Start at the left edge. The horizontal axis is linear in $1/M^2$, so finer lattices lie to the left and the vertical line at $\infty$ stands for a continuous ring. The model has two electrons in a spin singlet with zero total angular momentum, on a ring threaded by reduced flux $\phi=0.2$. They repel with strength $u$. Each point comes from diagonalizing the Hamiltonian on $M$ sites and taking $J=-\partial E/\partial\phi$, where $E$ is the energy.

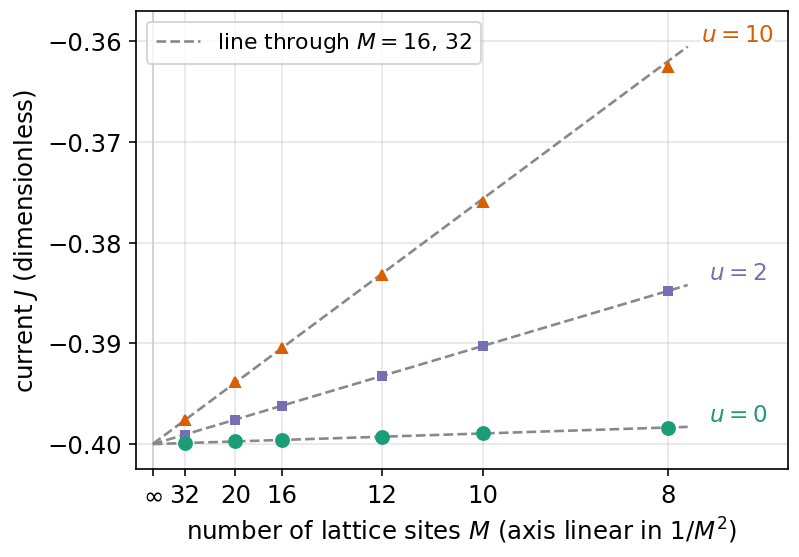

**Test the straightness.** A straight line on this axis means that the error falls as $1/M^2$. Each dashed line is fixed by $M=16$ and $32$ alone, so the other markers are the test. Follow the orange triangles to the right: the last one drops slightly below its line, where higher-order errors begin to show.

**Read the intercept.** Extending a line to $\infty$ is the same as computing
$$J_\infty=\frac{4J_{32}-J_{16}}{3},$$
which cancels the $1/M^2$ error. Compare the three intercepts with the exact continuum result, $J=-2\phi$. It doesn't contain $u$, because mutual forces cannot change the pair's total angular momentum.

**Interpret the slope.** The fan is therefore entirely a lattice effect. Repulsion mixes in states where the electrons have opposite angular momenta, $l$ and $-l$. In the continuum these contributions cancel in the current. On a lattice, velocity grows less than linearly with $l-\phi$, and the cancellation is incomplete. The steeper the line, the more such motion the state contains.

**Choose $M$.** Suppose you want an error of 0.001 without extrapolating. The green circle at $M=12$ already qualifies. The orange triangle at $M=16$ lies about 0.0095 above its intercept, so $u=10$ needs
$$M\approx16\sqrt{0.0095/0.001}\approx49.$$
A lattice that is adequate for free electrons can thus be too coarse once they interact, so repeat the convergence test at the strongest repulsion you plan to use.